Depth of carbon supply during linear cooling of a nickel foil

Problem

A nickel foil has been loaded uniformly with dissolved carbon in a CVD reactor at T₀ = 1173 K. At time t = 0 the carbon source is shut off, and the foil is cooled at the constant rate q = 0.1 K/s to T_f = 300 K, so that T(t) = T₀ − qt. During cooling, carbon diffuses to the two faces and is deposited there in layers.

The foil is represented by a model in which carbon has the diffusion coefficient

D(T) = D₀ exp(−E/kT),

with the assumed values D₀ = 2 cm²/s and E = 1.7 eV. Boltzmann's constant is k = 8.617 × 10⁻⁵ eV/K. The initial carbon concentration is assumed to be c₀ = 10²¹ cm⁻³, and one deposited layer is assumed to hold n_L = 4 × 10¹⁵ atoms per cm². All numerical results below are those of this model with its assumed parameters.

The premises are as follows. The temperature is uniform through the foil at each instant. D does not depend on position or on concentration. Carbon is neither trapped nor precipitated inside the metal, and the dimensions of the foil are constant. All carbon that leaves the metal joins the deposit. Two conditions at the surface are to be compared.

Surface 1 is a perfect sink: the dissolved concentration at the surface is zero for t > 0.

Surface 2 stays in equilibrium with the deposit. The foil is saturated at T₀, and the dissolved concentration at the surface follows the solubility

c_s(T) = c₀ exp[−(H/k)(1/T − 1/T₀)],

with an assumed heat of solution H = 0.4 eV.

(a) Show that the diffusion during cooling is governed by the integral Θ = ∫D dt. Find its leading form for E ≫ kT₀, with bounds on the error.

(b) Evaluate Θ and the length L = √Θ. Find the temperature at which nine tenths of Θ has accumulated, and the diffusion length that remains at several lower temperatures.

(c) For surface 1 on a foil thick enough to count as a half-space, find how much carbon is deposited and from what depth it comes.

(d) Find the deposited amount and the mean depth of depletion for surface 2.

(e) Test the half-space treatment for a foil of thickness d = 500 µm. For a foil of thickness d = 25 µm with surface 1, find the deposit and the cooling rate at which half of the carbon would stay in the metal.

Solution

(a) The diffusion integral

Let z be the depth below one face and c(z, t) the number of dissolved carbon atoms per unit volume. Since D is independent of z and c, Fick's second law reads

∂c/∂t = D(T(t)) ∂²c/∂z².  (1)

Introduce in place of the time the variable

θ(t) = ∫ from 0 to t of D(T(t′)) dt′,  (2)

which has the dimension of an area. Because dθ/dt = D is positive, θ increases monotonically with t, and division of Eq. (1) by D gives

∂c/∂θ = ∂²c/∂z².  (3)

This is a diffusion equation with unit coefficient. The temperature history enters through the final value Θ of θ and through the surface concentration regarded as a function of θ. Cooling ends at t_f = (T₀ − T_f)/q. With dt = −dT/q,

Θ = G(T₀) − G(T_f),  where  G(T) = (1/q) ∫ from 0 to T of D(T′) dT′.  (4)

The difference G(T) − G(T_f) is the part of the diffusion integral that remains when the foil passes through the temperature T.

To evaluate G, put x = E/kT and substitute y = E/kT′, for which dT′ = −(E/k) dy/y². Then

G(T) = (D₀E/kq) ∫ from x to ∞ of exp(−y) y⁻² dy.

Now write y = x + v and take the factor exp(−x)/x² out of the integral. Since D₀ exp(−x) = D(T) and E/(kx²) = kT²/E, the result is

G(T) = [D(T) kT²/(Eq)] f(x),  (5)

f(x) = ∫ from 0 to ∞ of exp(−v) (1 + v/x)⁻² dv.

In terms of the exponential integral E₂(x), defined as the integral of exp(−xw)/w² over w from 1 to ∞, this factor is f(x) = x exp(x) E₂(x).

By Taylor's theorem with the Lagrange remainder, for w > 0,

(1 + w)⁻² = 1 − 2w + 3w²/(1 + ξ)⁴,  with 0 < ξ < w.

The left side therefore lies between 1 − 2w and 1 − 2w + 3w². Put w = v/x, multiply by exp(−v) and integrate. The integrals of exp(−v), v exp(−v) and v² exp(−v) are 1, 1 and 2, so

1 − 2/x < f(x) < 1 − 2/x + 6/x².  (6)

Thus f tends to 1 for large x. The definition also gives f < 1 for every x, because (1 + v/x)⁻² is less than 1 for v > 0.

It remains to bound the term G(T_f). By Eq. (5), G is proportional to exp(−x) times the integral of exp(−v)(x + v)⁻², and that integral decreases as x increases. With x₀ = E/kT₀ it follows that

G(T)/G(T₀) ≤ exp[−(x − x₀)]  for T ≤ T₀.  (7)

Define the temperature interval and the time

ΔT = kT₀²/E,  τ = ΔT/q.

At the final temperature, x − x₀ = x₀(T₀ − T_f)/T_f, which exceeds (T₀ − T_f)/ΔT. Hence G(T_f)/G(T₀) is less than exp[−(T₀ − T_f)/ΔT]. Under the two conditions E ≫ kT₀ and T₀ − T_f ≫ ΔT, the diffusion integral and its square root take the leading forms

Θ ≈ Θ₀ = D(T₀) τ = D(T₀) kT₀²/(Eq),

L ≈ L₀ = √[D(T₀) kT₀²/(Eq)].  (8)

The meaning of ΔT follows from d(ln D)/dT = E/kT². At its initial logarithmic slope, D falls by a factor e over the interval ΔT, which the ramp covers in the time τ. To leading order the whole cooling ramp accumulates the same diffusion integral as a hold of duration τ at T₀.

(b) Numerical values

The thermal energy at the start is kT₀ = 0.1011 eV, so

x₀ = (1.7 eV)/(0.1011 eV) = 16.82.

The initial diffusion coefficient is

D(T₀) = (2 cm²/s) × exp(−16.82) = 9.93 × 10⁻⁸ cm²/s = 9.93 µm²/s.

The temperature interval and the time are

ΔT = T₀/x₀ = 69.7 K,

τ = (69.7 K)/(0.1 K/s) = 697 s,

whereas the full ramp lasts t_f = 8730 s. Equation (8) gives

Θ₀ = (9.93 µm²/s) × (697 s) = 6930 µm²,

L₀ = 83.2 µm.

The bounds (6) place f(x₀) between 0.881 and 0.902, and its integral gives f(x₀) = 0.898. The ratio G(T_f)/G(T₀) is 3.9 × 10⁻²³, so the subtraction in Eq. (4) changes none of the figures quoted. Therefore

Θ = 6220 µm²,  L = √Θ = 78.9 µm.

The leading form L₀ exceeds L by 5.5 %. The rest of the solution uses L.

Nine tenths of Θ has accumulated when G(T) − G(T_f) = Θ/10. Solving this equation with Eq. (5) gives T = 1044 K. The foil reaches that temperature after 1290 s, which is 15 % of the duration of the ramp.

The diffusion length that remains at temperature T is

ℓ(T) = √[G(T) − G(T_f)].

Its leading form is ℓ₀(T) = √[D(T) kT²/(Eq)], which is Eq. (8) with T in place of T₀. The values along the ramp are:

T (K) | E/kT | D (µm²/s) | ℓ₀ (µm) | ℓ (µm)
1173 | 16.8 | 9.93 | 83.2 | 78.9
1073 | 18.4 | 2.07 | 34.8 | 33.1
973 | 20.3 | 0.313 | 12.3 | 11.7
873 | 22.6 | 0.0307 | 3.44 | 3.31
773 | 25.5 | 0.00165 | 0.707 | 0.682

A uniform concentration stays uniform as long as no flux crosses the faces. If the surface were closed down to a temperature T and became a sink at that point, the results of part (c) would therefore hold with ℓ(T) in place of L.

At fixed T₀ and T_f, Eq. (4) makes Θ proportional to 1/q. Halving L thus takes a cooling rate four times as high. The dependence on the starting temperature follows from the proportionality of L₀ to T₀ exp(−E/2kT₀):

d(ln L₀)/dT₀ = (1 + x₀/2)/T₀,

which amounts to 0.80 % per kelvin at the given T₀.

(c) Supply to a perfect sink

On the half-space z > 0, the solution of Eq. (3) with c = c₀ at θ = 0 and c = 0 at z = 0 is

c(z, θ) = c₀ erf[z/(2√θ)].

Differentiation confirms that it satisfies Eq. (3), and the values erf 0 = 0 and erf ∞ = 1 give the surface and initial conditions. At the end of cooling the deficit of carbon is

c₀ − c = c₀ erfc(z/2L),  (9)

where erfc = 1 − erf. Its integrals are expressed through the function

ierfc u = ∫ from u to ∞ of erfc u′ du′ = exp(−u²)/√π − u erfc u,

which decreases from ierfc 0 = 1/√π to zero. By conservation of carbon, the number of atoms deposited per unit area is the integral of the deficit over depth. With u = z/2L,

N₁ = 2c₀L ierfc 0 = 2c₀L/√π.  (10)

The deposit equals the whole initial content of a slice of thickness 2L/√π = 89.0 µm. In numbers,

N₁ = (10²¹ cm⁻³) × (0.00890 cm) = 8.90 × 10¹⁸ cm⁻²,

which corresponds to N₁/n_L = 2230 layers.

To find where these atoms start, consider one atom at depth z′ at θ = 0. Its probability density at a later θ is the solution of Eq. (3) that begins as a delta function at z′ and vanishes at z = 0. A source at z′ and a negative image at −z′ give

g(z, θ) = (4πθ)^(−1/2) {exp[−(z − z′)²/4θ] − exp[−(z + z′)²/4θ]}.

The integrals of the two terms over z > 0 are (1 + erf a)/2 and (1 − erf a)/2, with a = z′/(2√θ). Their difference, erf a, is the probability that the atom is still in the metal. The probability that it has reached the surface by the end of cooling is therefore

P(z′) = erfc(z′/2L).  (11)

This is 0.480 for an atom starting at depth L, 0.157 at depth 2L, and 0.00468 at depth 4L.

The atoms start with uniform density, so the starting depths of the deposited atoms are distributed in proportion to P. One integration by parts shows that the integral of u erfc u from 0 to ∞ equals that of u² exp(−u²)/√π, which is 1/4. Hence

∫ from 0 to ∞ of z erfc(z/2L) dz = L².  (12)

Dividing by the integral of P, which is 2L/√π, gives the mean depth of origin:

z₁ = (√π/2) L = 69.9 µm.  (13)

Because Eqs. (9) and (11) have the same shape, z₁ is also the mean depth of the deficit. The fraction of the deposit that comes from below a depth z is √π ierfc(z/2L). It equals 1/10 at z = 1.93 L, so nine tenths of the deposited carbon comes from the outer 152 µm. Equations (11) and (13) establish L as the depth of carbon supply.

(d) Supply to a surface that follows the solubility

Use s = x − x₀ to measure the progress of cooling. It runs from 0 to s_f = E/kT_f − x₀ = 48.9. With p = H/E, the surface concentration is

c_s = c₀ exp(−ps).

Between s and s + ds it falls by c₀p exp(−ps) ds. Equation (3) is linear, so by Duhamel's principle the final deficit is the sum of the responses to these small steps. Each response has the form of Eq. (9), with L replaced by the diffusion length ℓ that remains when the step is made. Define

ρ(s) = ℓ²/L² = [G(T) − G(T_f)]/[G(T₀) − G(T_f)].

The final deficit is then

c₀ − c = c₀ ∫ from 0 to s_f of p exp(−ps) erfc[z/(2L√ρ)] ds.  (14)

Integrate over z under the integral sign. By Eq. (10), each step contributes its height times 2L√ρ/√π, so the deposit per unit area is

N₂ = ηN₁,  η = ∫ from 0 to s_f of p exp(−ps) √ρ ds.  (15)

By Eq. (12), each step contributes its height times L²ρ to the first moment of the deficit. The mean depth of depletion is therefore

z₂ = (μ/η) z₁,  μ = ∫ from 0 to s_f of p exp(−ps) ρ ds.  (16)

Both integrals have simple limits. Subtracting G(T_f) from the numerator and denominator of the fraction G(T)/G(T₀), which is at most 1, cannot increase it, so Eq. (7) gives ρ ≤ exp(−s). Equation (5) gives

G(T)/G(T₀) = exp(−s) (1 + s/x₀)⁻² f(x₀ + s)/f(x₀).

Let x₀ grow at fixed p and fixed T_f/T₀. Then s_f tends to infinity and ρ tends to exp(−s) at each s. The bound on ρ allows the limit to be taken under the integrals, by dominated convergence, and

η → p/(p + 1/2) = 2H/(2H + E),

μ → p/(p + 1) = H/(H + E).  (17)

The same bound shows that these limits are upper bounds on η and μ at finite x₀. Inserting them in Eqs. (15) and (16) gives the leading forms

N₂ ≈ (2c₀L/√π) × 2H/(2H + E),

z₂ ≈ (√π/2) L × (2H + E)/(2H + 2E).  (18)

For any positive H the last factor in z₂ lies between 1/2 and 1. In this limit the depth of depletion is thus of order L whatever the heat of solution. The amount deposited, in contrast, tends to zero with H/E: the diffusion integral is then used up before the solubility has fallen.

For the model, p = (0.4 eV)/(1.7 eV) = 0.235. The limiting forms give η ≈ 0.320 and μ/η ≈ 0.595. Numerical integration of Eqs. (15) and (16), with G from Eq. (5), gives η = 0.299 and μ/η = 0.587. With these last values,

N₂ = 0.299 × (8.90 × 10¹⁸ cm⁻²) = 2.66 × 10¹⁸ cm⁻²,

z₂ = 0.587 × (69.9 µm) = 41.0 µm.

The deposit corresponds to N₂/n_L = 664 layers.

(e) Foils of finite thickness

Let the foil occupy 0 < z < d, with a perfect sink at each face. The method of images gives the deficit

c₀ − c = c₀ Σ (−1)ʲ {erfc[(jd + z)/(2√θ)] + erfc[((j + 1)d − z)/(2√θ)]},

summed over j = 0, 1, 2, … Each term solves Eq. (3) and vanishes inside the foil as θ tends to zero. At either face the terms cancel in pairs, apart from one term erfc 0 = 1, so c = 0 there.

Put b = d/(2√θ). Each of the two error functions in the braces integrates across the foil to 2√θ [ierfc(jb) − ierfc((j + 1)b)]. Half of the total deficit goes to each face, so the deposit per unit area of one face is

N_d = 2c₀√(θ/π) [1 + 2√π Σ (−1)ʲ ierfc(jb)],  (19)

where the sum now runs over j = 1, 2, … The factor before the bracket is the half-space result. The series alternates, and its terms decrease in magnitude to zero. At θ = Θ the deposit therefore falls short of Eq. (10) by a fraction no larger than

ε = 2√π ierfc(d/2L).  (20)

For d = 500 µm, d/2L = 3.17 and ε = 3.8 × 10⁻⁶. The same bound holds for surface 2, because each step in Eq. (14) has ℓ ≤ L and ierfc is a decreasing function. The amounts N₁ and N₂ thus apply to each face of this foil to within the fraction ε.

For d = 25 µm the length L exceeds the thickness, and Eq. (10) would give more carbon than the foil contains. Here we expand in the eigenfunctions sin(mπz/d), which vanish at both faces. The uniform initial concentration has the coefficients 4c₀/(mπ) for odd m and zero for even m. By Eq. (3), each mode decays as exp(−m²π²θ/d²). The average of an odd mode across the foil is 2/(mπ), so the fraction of the carbon left in the metal at the end of cooling is

R = (8/π²) Σ m⁻² exp(−m²π²Θ/d²),  m = 1, 3, 5, …  (21)

The coefficients 8/(π²m²) add up to 1, and no exponential exceeds the first. Hence R ≤ exp(−π²Θ/d²). For the thin foil,

π²Θ/d² = π² × (6220 µm²)/(25 µm)² = 98.3,

so R is at most exp(−98.3). To the figures quoted, each face receives the whole content of half the foil:

N_d = c₀d/2 = (10²¹ cm⁻³) × (0.00125 cm) = 1.25 × 10¹⁸ cm⁻²,

or 312 layers. At the given cooling rate this deposit is set by the thickness of the foil.

The figure compares the deposit per face for surface 1, N_d = (c₀d/2)(1 − R), with its two limits, c₀d/2 for an emptied foil and N₁ for a half-space, as the thickness varies at fixed q = 0.1 K/s and L = 78.9 µm. The deposit first grows in proportion to d and then levels off at N₁, the two limits crossing at d = 4L/√π = 178 µm. The 25 µm foil lies well within the range where the thickness limits the supply, and the 500 µm foil lies on the plateau set by the diffusion length.

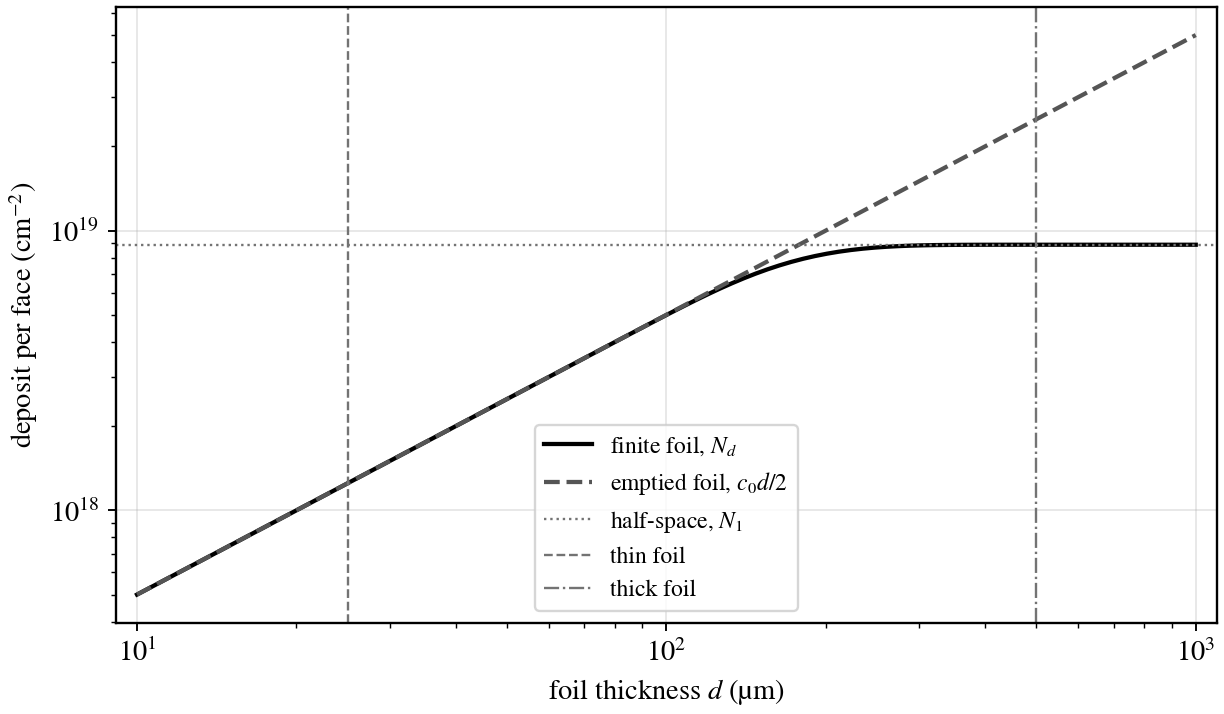

Equation (21) decreases monotonically with Θ/d², and its numerical solution for R = 1/2 is Θ/d² = 0.0492. The thin foil therefore retains half of its carbon when the diffusion integral is

Θ½ = 0.0492 × (25 µm)² = 30.7 µm²,

that is, when the diffusion length is 5.54 µm. Since Θ is proportional to 1/q, the required cooling rate is

q½ = qΘ/Θ½ = (0.1 K/s) × (6220 µm²)/(30.7 µm²) = 20.2 K/s.

With surface 2, the steps in surface concentration add up to less than c₀, and each acts through a diffusion integral no larger than Θ. Such a surface withdraws less carbon than a perfect sink. Under the stated premises, cooling at 20.2 K/s or faster thus leaves at least half of the carbon dissolved in the 25 µm model foil with either surface condition.